Valley interference in the overlap and hopping of donor pairs in silicon

1. What I want

Two donors in silicon share an electron through the tails of their ground states. Each tail is a sum of six valley waves, so the overlap carries six phases. I want the overlap S(R) of two A1 ground states, its rms value over donor positions, the hopping that goes with it, and the consequence for the impurity band and the critical density n_c. At the end I put in a phosphorus pair along [100].

2. Premises and conventions

(P1) The conduction band has v = 6 equivalent minima at k_μ = ±k0 along x, y and z, with k0 = κ·2π/a_L. Here a_L is the cubic lattice constant and κ = 0.85.

(P2) The Bloch functions at the minima are φ_μ(r) = exp(i k_μ·r) u_μ(r), with u_μ lattice-periodic and the cell average of |φ_μ|² equal to 1. I fix their phases so that the tetrahedral symmetry operations about the donor site permute them and φ at −k_μ is the complex conjugate of φ at k_μ. The A1 state is then the sum with equal weights:

ψ(r) = (1/√6) Σ_μ F_μ(r) φ_μ(r).

(P3) The envelopes are anisotropic exponentials,

F_μ(r) = (π a² b)^(−1/2) exp(−ρ_μ), ρ_μ² = r_perp²/a² + r_par²/b²,

where "par" means along the valley axis and "perp" means perpendicular to it. Both radii are positive, with b ≤ a.

(P4) Both donors sit on the same fcc sublattice, so R is a Bravais lattice vector. The state of the second donor is ψ(r − R).

(P5) Envelopes and donor potentials are smooth on the scale of a_L. If G(r) is a product of such smooth functions, I use

∫ G φ_μ* φ_ν d³r = δ_μν ∫ G d³r.

The reason for the form is this. The product φ_μ*φ_ν is a Fourier series with wave vectors k_ν − k_μ + K, where K is a reciprocal lattice vector. The integral therefore picks Fourier components of G. For μ = ν the component at zero wave vector has coefficient 1. The premise is that I drop the components at nonzero wave vectors.

3. The phase of each valley

The second donor's Bloch functions are shifted by a lattice vector. Since u_μ(r − R) = u_μ(r), Bloch's theorem gives

φ_μ(r − R) = exp(−i k_μ·R) φ_μ(r).

I insert both states into the overlap and use (P5):

S(R) = ∫ ψ*(r) ψ(r − R) d³r
= (1/6) Σ_μ exp(−i k_μ·R) ∫ F_μ(r) F_μ(r − R) d³r.

The two valleys on one axis have the same envelope and opposite k_μ. Their exponentials add to twice a cosine, so I may replace every exponential by its cosine:

S(R) = (1/6) Σ_μ cos(k_μ·R) S_μ(R), (1)

where S_μ is the envelope integral in the line before.

4. The envelope overlap

I scale the coordinates of valley μ: s_perp = r_perp/a and s_par = r_par/b. The volume element becomes d³r = a² b d³s, which cancels the normalisation up to 1/π. The scaled donor separation has the length

x_μ = (R_perp²/a² + R_par²/b²)^(1/2).

After scaling, the integrand depends on two distances alone, s1 from the first centre and s2 from the second. Hence S_μ = S0(x_μ), with

S0(x) = (1/π) ∫ exp(−s1 − s2) d³s.

For two centres a distance x apart I take spheroidal coordinates ξ = (s1 + s2)/x and η = (s1 − s2)/x, with an azimuth φ. They run over 1 ≤ ξ < ∞, −1 ≤ η ≤ 1 and 0 ≤ φ < 2π. The volume element is (x³/8)(ξ² − η²) dξ dη dφ. The azimuth gives 2π, so

S0(x) = (x³/4) ∫ dξ exp(−xξ) ∫ dη (ξ² − η²)
= (x³/4) ∫ dξ exp(−xξ) (2ξ² − 2/3).

The two integrals from 1 to ∞ are

∫ exp(−xξ) dξ = exp(−x)/x,
∫ ξ² exp(−xξ) dξ = exp(−x)(1/x + 2/x² + 2/x³).

Collecting powers of x, I get

S0(x) = (1 + x + x²/3) exp(−x). (2)

Its derivative is −(x + x²)/3 · exp(−x), which is negative for x > 0. So S0 falls from 1 at x = 0 towards zero and stays positive.

Let θ_j = k0 R_j for j = x, y, z. Let x_j be the scaled distance for the valley pair on axis j. Equation (1) now reads

S(R) = (1/3) [cos θ_x S0(x_x) + cos θ_y S0(x_y) + cos θ_z S0(x_z)]. (3)

There are six valleys but three independent cosines. That count fixes the rms value below.

5. Phase average

First I take θ_x, θ_y and θ_z as independent and uniform between 0 and 2π, at fixed x_j. Each cosine has mean 0 and mean square 1/2, and the cross terms average to zero. Squaring (3) then gives

⟨S²⟩ = (1/18) [S0(x_x)² + S0(x_y)² + S0(x_z)²]. (4)

For equal envelopes, a = b, the three x_j coincide at x = R/a. The overlap factorises:

S(R) = A(R) S0(R/a), A = (cos θ_x + cos θ_y + cos θ_z)/3. (5)

Equation (4) becomes ⟨S²⟩ = S0²/6, and therefore

S_rms = S0/√6 = 0.408 S0. (6)

Had I given all six valleys separate random cosines, I would have found a mean square of 1/12. That would be wrong, because the cosines at k_μ and −k_μ are the same number.

Next I check that substitutional sites supply these phases. An fcc lattice vector is R = (a_L/2)(n1, n2, n3) with integers whose sum is even. The phases are θ_j = πκ n_j. For the κ used here, κ = 17/20, so cos θ_j repeats when n_j grows by 40. I average A² over one block in which each n_j runs from 0 to 39.

Half of all triples in the block have an even sum. I select them with the factor [1 + (−1)^(n1+n2+n3)]/2. The mean over allowed sites is thus the mean over all triples of

A² [1 + (−1)^(n1+n2+n3)].

Every term in A² contains at most two of the three coordinates. In the part with the alternating sign, the remaining coordinate enters through (−1)^n alone, and this sums to zero over the block. The alternating part drops out.

For the other part I need the means of cos θ and cos² θ over 40 consecutive integers. The sums of exp(iθ) and exp(2iθ) are geometric series. Their ratios, exp(iπκ) and exp(2iπκ), differ from 1, but the 40th power of each ratio is 1. Both sums vanish. Hence cos θ has mean 0 and cos² θ = (1 + cos 2θ)/2 has mean 1/2. The block mean of A² is

⟨A²⟩ = (1/9)(3/2) = 1/6.

So the random-phase value in (6) is also the equal-weight average over lattice positions.

6. Directions in which the phases are tied

The average over all positions need not carry over to a line of sites, because the three phases are then no longer independent. I work out three lines for equal envelopes.

Along [100], θ_y = θ_z = 0. Two cosines are fixed at 1, and A = (2 + cos θ)/3. The mean square along the line is (4 + 1/2)/9 = 1/2.

Along [110], θ_x = θ_y = θ and θ_z = 0. Then A = (1 + 2 cos θ)/3, with mean square (1 + 2)/9 = 1/3.

Along [111] all three phases agree. Then A = cos θ, with mean square 1/2.

In each case the lattice sites on the line sample θ over a full period, by the same geometric series. The rms reduction along [100] is therefore 1/√2, not 1/√6.

For unequal envelopes and R = (R, 0, 0), the two valleys on the x axis see R as a parallel distance. The four others see it as a perpendicular distance. Equation (3) becomes

S(R) = (1/3) [cos(k0 R) S0(R/b) + 2 S0(R/a)]. (7)

Since b ≤ a and S0 is a falling function, S0(R/b) ≤ S0(R/a). The cosine is at least −1, so

S(R) ≥ S0(R/a)/3 > 0.

Interference can weaken a [100] pair but cannot cancel its overlap. For b < a, the ratio S0(R/b)/S0(R/a) falls to zero with the factor exp[−R(1/b − 1/a)]. At large R the ratio S(R)/S0(R/a) tends to 2/3.

7. Hopping

I now turn the overlap into an energy. Let H_c be the crystal Hamiltonian and V(r) = −e²/(4π ε0 ε r) the potential of one donor, with relative permittivity ε. As a premise, ψ satisfies (H_c + V)ψ = Eψ in the effective-mass model. For the pair, the Hamiltonian is H_c + V(r) + V(r − R). I define

w(R) = ∫ ψ*(r) V(r) ψ(r − R) d³r,
J(R) = ∫ |ψ(r)|² V(r − R) d³r.

The second donor's state is an eigenstate of H_c + V(r − R). So the off-diagonal element is H12 = E S + w, and the diagonal one is H11 = E + J. The sum and the difference of the two states have energies

E± = (H11 ± H12)/(1 ± S).

Half their difference is the hopping element between orthogonalised states:

(E+ − E−)/2 = (H12 − S H11)/(1 − S²) = (w − S J)/(1 − S²).

To first order in the overlap this is

t(R) = w(R) − S(R) J(R). (8)

I take (8) as the hopping of the model at every separation.

The smooth potential leaves the valley sum diagonal, by (P5). So w has the form of (1), with S_μ replaced by the corresponding envelope integral. The integral J contains ψ at one donor alone, so its phases cancel valley by valley. For equal envelopes it follows that

t(R) = A(R) t0(R), t0 = w0 − S0 J0, (9)

with the same interference factor A as in the overlap.

The envelope integrals follow in closed form. I set E_C = e²/(4π ε0 ε a) and x = R/a. In the spheroidal coordinates of section 4, 1/s1 = 2/[x(ξ + η)]. The factor ξ² − η² then reduces to ξ − η, and the term in η integrates to zero:

w0 = −E_C (x²/2) ∫ dξ exp(−xξ) · 2ξ = −E_C (1 + x) exp(−x).

For J0 I need the potential of the spherical density exp(−2s)/π at distance x. Shells inside x act as if at the centre, and shells outside contribute their own 1/s:

J0 = −E_C [(1/x) ∫_0^x 4s² exp(−2s) ds + ∫_x^∞ 4s exp(−2s) ds]
= −(E_C/x) [1 − (1 + x) exp(−2x)].

At x = 0 both w0 and J0 equal −E_C while S0 = 1. Hence t0(0) = 0, which I use in the next section.

8. Width of the impurity band

The model for the band is as follows. Donors of density n occupy sites of one fcc sublattice independently, with equal probability. Each donor has one orthonormal orbital of the same energy E, and each pair is coupled by t(R). The envelopes are equal.

Let h be the Hamiltonian matrix. Its square has the diagonal element

(h²)_ii = E² + Σ_(j≠i) t(R_ij)².

The variance of the density of states, averaged over donors, is therefore the mean of the last sum. The volume per site is v_c = a_L³/4, so a site is occupied with probability n v_c, and

W² = n v_c Σ_(R≠0) A(R)² t0(R)². (10)

Here W is the rms width of the band. The term R = 0 may be added, since t0(0) = 0.

I write the square of A with its constant part in front:

A² = 1/6 + (1/18) Σ_j cos 2θ_j + (2/9) Σ_(i<j) cos θ_i cos θ_j.

The remaining terms oscillate with the wave vectors 2k_j and k_i ± k_j. None of these is a reciprocal lattice vector for the κ used here. As a premise in the spirit of (P5), I drop the Fourier components of t0² at these wave vectors, also after adding any reciprocal lattice vector. In the constant part I replace the sum over sites by an integral. Then

W² = (n/6) ∫ t0(R)² d³R. (11)

Without interference, A = 1 at every site, and the same steps give n ∫ t0² d³R. At a given density the valley phases thus reduce W by the factor 1/√6. The impurity band is narrower by the same factor as the rms overlap.

9. Critical density

I need a criterion for the metal-insulator transition. My premise is that it occurs at W = γU, where γ is a fixed number and U is the repulsion of two electrons on one donor.

The valley phases leave U alone. It depends on the smooth part of |ψ|², which by (P5) is (1/6) Σ_μ F_μ². For equal envelopes this is F², the density of one envelope without any valley phase. So γU is the same with and without interference.

Setting W² = γ²U² in (11) gives

n_c = 6 γ²U² / ∫ t0² d³R. (12)

Without interference the factor 6 is absent. Interference raises n_c sixfold under this criterion. The factor in n_c is the inverse square of the factor in W, because W² is proportional to n for independently placed donors.

10. Illustration: a phosphorus pair along [100]

I apply (7) to two phosphorus donors in silicon at R = m a_L along [100], with integer m. The given valley position is κ = 0.85. For the model I assume a_L = 0.54 nm, a = 2.5 nm and b = 1.4 nm. The numbers below belong to this model.

At a lattice site the phase is k0 R = 2πκm. The lattice constant cancels from it. Since m is an integer, cos(2πκm) = cos[2π(1 − κ)m]. From site to site the cosine thus follows a slow wave with period a_L/(1 − κ) = 3.60 nm.

I take four successive sites. The columns are m, R in nm, cos(k0 R), S0(R/a), S0(R/b), S(R), and the ratio S(R)/S0(R/a).

m | R | cos | S0(R/a) | S0(R/b) | S | ratio
10 | 5.40 | -1.000 | 0.5438 | 0.2074 | 0.2934 | 0.540
11 | 5.94 | -0.588 | 0.4886 | 0.1615 | 0.2941 | 0.602
12 | 6.48 | 0.309 | 0.4366 | 0.1247 | 0.3039 | 0.696
13 | 7.02 | 0.951 | 0.3883 | 0.0956 | 0.2892 | 0.745

For m = 10 I write the sum out. The x valleys enter with a negative sign, and

S = [(-1.000) × 0.2074 + 2 × 0.5438]/3 = 0.2934.

With the cosine set to 1, the same envelopes would give 0.4317. Interference multiplies the overlap of this pair by 0.680.

Going from m = 10 to m = 12 moves the donors apart, yet the overlap grows from 0.2934 to 0.3039. The contribution of the four transverse valleys falls by 0.0715, while that of the two x valleys rises by 0.0820, because their cosine changes sign.

The overlap dips at m = 3, recovers up to m = 6, and rises again only slightly between m = 10 and m = 12, while the curve with the cosine set to 1 falls steadily. The points are S(R) from (7) at the lattice sites along [100], with κ = 0.85, a_L = 0.54 nm, a = 2.5 nm and b = 1.4 nm held fixed. The curve through them uses the slow wave cos[2π(1 − κ)m], which agrees with cos(k0 R) at integer m.

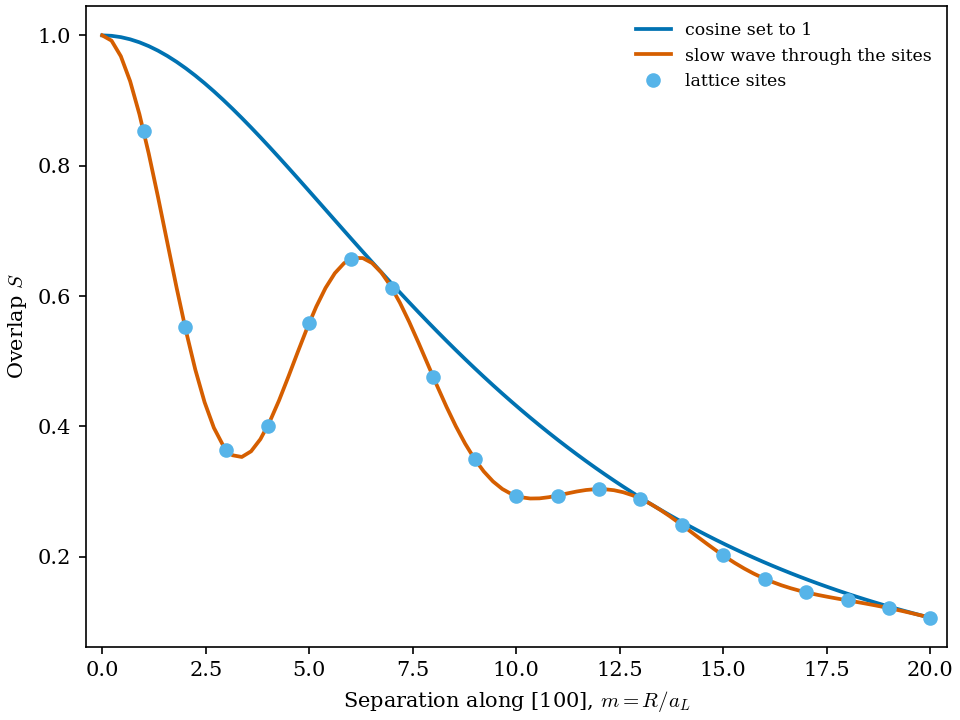

All four ratios in the last column lie above 1/√6 = 0.408. The four transverse valleys stay in phase along [100], so the random-phase factor for the average over all positions does not describe this line of pairs.